# A lower bound to the frequency-dependent polarizability

The polarizability $\alpha(\omega)$ gives the dipole that an oscillating field induces in an atom or ion. The derivation below turns its calculation into a minimisation: any admissible trial functions give a number that does not exceed $\alpha(\omega)$, and the deficit is quadratic in their error.

## 1. Premises and conventions

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. The electron has charge $-1$, and $z$ is its coordinate along the field (for several electrons, the sum of their coordinates).

1. $H_0$ is self-adjoint, independent of time and real, so it maps real functions to real functions.
2. Its ground state $\psi_0$, with energy $E_0$, is nondegenerate, normalised and real, and $z\psi_0$ is square-integrable.
3. The rest of the spectrum starts at $E_0+\omega_1$ with $\omega_1>0$. Hence for every $\chi$ orthogonal to $\psi_0$ with finite energy expectation value,
$$\langle\chi|H_0-E_0|\chi\rangle\ge\omega_1\langle\chi|\chi\rangle .$$
4. The field $F\cos\omega t$ adds $V(t)=zF\cos\omega t$ to $H_0$. The frequency is real with $|\omega|<\omega_1$. The response is taken to first order in $F$ and in its steady form, which oscillates at the frequency of the field.

The polarizability is defined through the induced part of the dipole $-\langle z\rangle_t$:
$$-\langle z\rangle_t+\langle z\rangle=\alpha(\omega)F\cos\omega t,\qquad \langle z\rangle=\langle\psi_0|z|\psi_0\rangle .$$

## 2. First-order functions

Write the state as
$$\Psi(t)=e^{-iE_0t-i\theta(t)}\left[\psi_0+\tfrac F2\left(\psi_+e^{-i\omega t}+\psi_-e^{i\omega t}\right)\right],\qquad \dot\theta=F\langle z\rangle\cos\omega t .$$

Insert this into $i\partial_t\Psi=(H_0+V)\Psi$ and keep the terms linear in $F$. The phase $\theta$ contributes $\langle z\rangle\cos\omega t\,\psi_0$ on the left, and the field contributes $z\cos\omega t\,\psi_0$ on the right. Equating the coefficients of $e^{-i\omega t}$ and of $e^{i\omega t}$ gives
$$(H_0-E_0\mp\omega)\,\psi_\pm=-(z-\langle z\rangle)\,\psi_0 .\tag{1}$$
The upper sign belongs to $\psi_+$. At $\omega=0$ both equations coincide, and both functions are set equal to the static function $\psi_1$.

Projecting (1) on $\psi_0$ gives $\mp\omega\langle\psi_0|\psi_\pm\rangle=0$. The first-order functions are therefore orthogonal to $\psi_0$ for $\omega\neq0$; at $\omega=0$ this orthogonality is imposed.

Define $A_\pm=H_0-E_0\mp\omega$. For $\chi$ orthogonal to $\psi_0$, premise 3 gives
$$\langle\chi|A_\pm|\chi\rangle\ge(\omega_1-|\omega|)\langle\chi|\chi\rangle .\tag{2}$$
The factor on the right is positive, so $A_\pm$ has a bounded inverse on the space orthogonal to $\psi_0$. Equation (1) thus has one solution there for each sign, and this solution is real because $A_\pm$ and the source are real.

To first order in $F$, the expectation value of $z$ changes by
$$2\,\mathrm{Re}\,\tfrac F2\left(\langle\psi_0|z|\psi_+\rangle e^{-i\omega t}+\langle\psi_0|z|\psi_-\rangle e^{i\omega t}\right)
=F\cos\omega t\sum_\pm\langle\psi_0|z|\psi_\pm\rangle ,$$
since both matrix elements are real. Comparison with the definition gives
$$\alpha(\omega)=-\sum_\pm\langle\psi_0|z|\psi_\pm\rangle .\tag{3}$$

## 3. The functional and its bound

For real trial functions $\chi_\pm$ orthogonal to $\psi_0$ and with finite energy expectation value, define
$$J_\pm[\chi_\pm]=\langle\chi_\pm|A_\pm|\chi_\pm\rangle+2\langle\chi_\pm|z|\psi_0\rangle .$$

Let $\chi_\pm=\psi_\pm+\eta_\pm$. The error $\eta_\pm$ is real and orthogonal to $\psi_0$. Expansion gives
$$J_\pm=\langle\psi_\pm|A_\pm|\psi_\pm\rangle+2\langle\eta_\pm|A_\pm|\psi_\pm\rangle+\langle\eta_\pm|A_\pm|\eta_\pm\rangle+2\langle\psi_\pm|z|\psi_0\rangle+2\langle\eta_\pm|z|\psi_0\rangle .$$

By (1) and orthogonality to $\psi_0$,
$$\langle\psi_\pm|A_\pm|\psi_\pm\rangle=-\langle\psi_\pm|z|\psi_0\rangle,\qquad
\langle\eta_\pm|A_\pm|\psi_\pm\rangle=-\langle\eta_\pm|z|\psi_0\rangle .$$
The terms linear in $\eta_\pm$ cancel, which leaves
$$J_\pm[\chi_\pm]=\langle\psi_\pm|z|\psi_0\rangle+\langle\eta_\pm|A_\pm|\eta_\pm\rangle .$$

Summing over both signs and using (3),
$$\alpha(\omega)=-\sum_\pm J_\pm[\chi_\pm]+\sum_\pm\langle\eta_\pm|A_\pm|\eta_\pm\rangle .\tag{4}$$
By (2) the last sum is nonnegative. This proves the result:
$$\boxed{\;\alpha(\omega)\ge-\sum_\pm\left[\langle\chi_\pm|H_0-E_0\mp\omega|\chi_\pm\rangle+2\langle\chi_\pm|z|\psi_0\rangle\right],\qquad|\omega|<\omega_1\;}\tag{5}$$
Equality holds if and only if $\chi_+=\psi_+$ and $\chi_-=\psi_-$.

## 4. A bound from the static function

Suppose that $\psi_1$ is known and nonzero. Use $\chi_\pm=c_\pm\psi_1$ with real numbers $c_\pm$, and let $\alpha_0=\alpha(0)$ and $N=\langle\psi_1|\psi_1\rangle$. Equations (3) and (1) at $\omega=0$ give
$$\langle\psi_1|z|\psi_0\rangle=-\frac{\alpha_0}2,\qquad\langle\psi_1|H_0-E_0|\psi_1\rangle=\frac{\alpha_0}2 .$$
Therefore
$$J_\pm=c_\pm^2\left(\frac{\alpha_0}2\mp\omega N\right)-c_\pm\alpha_0 .$$

The bracket equals $\langle\psi_1|A_\pm|\psi_1\rangle$ and is positive by (2). Each parabola thus has a minimum, where its derivative vanishes:
$$c_\pm=\frac1{1\mp\omega/\Omega},\qquad \Omega=\frac{\alpha_0}{2N},\qquad J_\pm=-\frac{\alpha_0}2\,\frac1{1\mp\omega/\Omega}.$$
Adding the two minima gives
$$\alpha(\omega)\ge\frac{\alpha_0}{1-\omega^2/\Omega^2}.\tag{6}$$
With $c_+=c_-=1$ instead, the terms $\mp\omega N$ cancel in the sum and (5) gives $\alpha(\omega)\ge\alpha_0$.

## 5. Static check: one-electron hydrogenic ions

For one electron and nuclear charge $Z$, $\psi_0\propto e^{-Zr}$. For a smooth factor $f$, the product rule and $H_0\psi_0=E_0\psi_0$ give
$$(H_0-E_0)(f\psi_0)=\psi_0\left(-\tfrac12\nabla^2f+Z\,\partial_rf\right).$$

Try $f=-(a+br)z$. Since $\nabla^2z=0$, $\nabla^2(rz)=4z/r$, $\partial_rz=z/r$ and $\partial_r(rz)=2z$, the bracket becomes
$$(2b-Za)\frac zr-2Zbz .$$
It must equal $-z$, because $\langle z\rangle=0$. Hence $b=1/(2Z)$ and $a=1/Z^2$, so
$$\psi_1=-\frac1{Z^2}\left(1+\frac{Zr}2\right)z\psi_0 .$$

The ground-state averages are $\langle z^2\rangle=1/Z^2$ and $\langle rz^2\rangle=5/(2Z^3)$. Equation (3) then gives
$$\alpha_0=\frac2{Z^2}\left(\frac1{Z^2}+\frac Z2\,\frac5{2Z^3}\right)=\frac9{2Z^4}.$$
The functional attains this value because its trial function solves (1).

## 6. Delta-well model of H⁻

Consider an H⁻ ion in a hydrogen process plasma, modelled as one active electron on a line. The coordinate $x$ replaces $z$, and
$$H_0=-\frac12\frac{d^2}{dx^2}-\kappa\,\delta(x),\qquad\kappa>0 .$$

**Ground state.** Integrating the eigenvalue equation across the origin gives the slope jump $\psi'(0^+)-\psi'(0^-)=-2\kappa\psi(0)$. An even decaying solution $e^{-q|x|}$ has jump $-2q$, so $q=\kappa$. An odd bound state would have to vanish at the origin and decay as $e^{-qx}$ for $x>0$, which is impossible. The single bound state is therefore
$$\psi_0=\sqrt\kappa\,e^{-\kappa|x|},\qquad E_0=-\frac{\kappa^2}2 .$$
The continuum starts at zero energy, so $\omega_1=\kappa^2/2$, the binding energy. The averages needed are $\langle|x|^n\rangle=n!/(2\kappa)^n$.

**Static function.** By parity $\langle x\rangle=0$ and the response is odd. It vanishes at the origin, so the delta term does not act on it. For $x>0$, insert $-(ax+bx^2)\psi_0$ into (1) at $\omega=0$:
$$\kappa a-b+2\kappa bx=x .$$
Hence $b=1/(2\kappa)$ and $a=1/(2\kappa^2)$. The odd continuation is
$$\psi_1=-\frac1{2\kappa^2}(1+\kappa|x|)\,x\,\psi_0 .$$

The averages give
$$\alpha_0=\frac1{\kappa^2}\left(\langle x^2\rangle+\kappa\langle|x|^3\rangle\right)=\frac5{4\kappa^4},$$
$$N=\frac1{4\kappa^4}\left(\langle x^2\rangle+2\kappa\langle|x|^3\rangle+\kappa^2\langle x^4\rangle\right)=\frac7{8\kappa^6}.$$
Thus $\Omega=5\kappa^2/7$, and (6) becomes
$$\alpha(\omega)\ge\frac{5}{4\kappa^4}\,\frac1{1-\left(7\omega/5\kappa^2\right)^2}.\tag{7}$$

**Closed form for comparison.** Let $s=\pm\omega$ with $\omega\ne0$, and let $q_s=\sqrt{\kappa^2-2s}$. For $x>0$, equation (1) reads
$$-\tfrac12\psi_s''+\tfrac12q_s^2\psi_s=-x\psi_0 .$$
A particular solution is $\sqrt\kappa\,(x/s+\kappa/s^2)e^{-\kappa x}$. Adding the decaying homogeneous solution that makes the sum vanish at the origin gives
$$\psi_s=\sqrt\kappa\left[\frac xs e^{-\kappa x}+\frac\kappa{s^2}\left(e^{-\kappa x}-e^{-q_sx}\right)\right],\qquad x>0,$$
with odd continuation to $x<0$. Integration yields
$$\langle\psi_0|x|\psi_s\rangle=\frac1{2\kappa^2s}+\frac1{2s^2}-\frac{2\kappa^2}{s^2(\kappa+q_s)^2}.$$
The terms odd in $s$ cancel in (3), so
$$\alpha(\omega)=-\frac1{\omega^2}+\frac{2\kappa^2}{\omega^2}\left[\frac1{(\kappa+q_\omega)^2}+\frac1{(\kappa+q_{-\omega})^2}\right].\tag{8}$$

## 7. Numerical illustration

The model takes an assumed binding energy of 0.75 eV. The photon energy is 0.4 eV, below the binding energy, so (5) applies. In atomic units $\kappa=$ 0.235 and $\omega=$ 0.0147. The optimal scale factors are $c_+=$ 1.60 and $c_-=$ 0.728.

The second column of the table is in atomic units. The third gives $\alpha/e$ in nm²/V, which is the displacement amplitude in nm per field amplitude in V/nm.

| Quantity | $\alpha$ (a.u.) | $\alpha/e$ (nm²/V) |
|---|---:|---:|
| Static value $\alpha_0$ | 411.4 | 0.04233 |
| Lower bound (7) | 478.0 | 0.04919 |
| Closed form (8) | 486.8 | 0.05010 |

The bound lies 1.8 % below the closed-form value of the model. By (4), this deficit is the sum of the two quadratic error terms $\langle\eta_\pm|A_\pm|\eta_\pm\rangle$.

The lower bound (7) follows the closed form (8) closely at low photon energies and falls increasingly below it towards the binding energy, while both rise above the static value. The three are plotted against the photon energy, with the binding energy held at 0.75 eV.

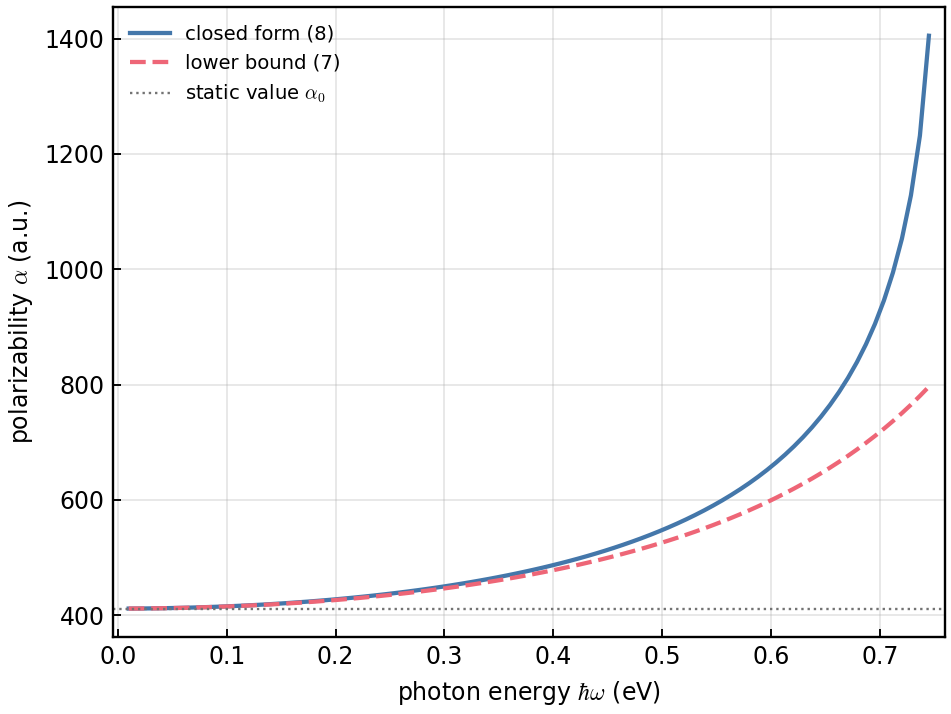

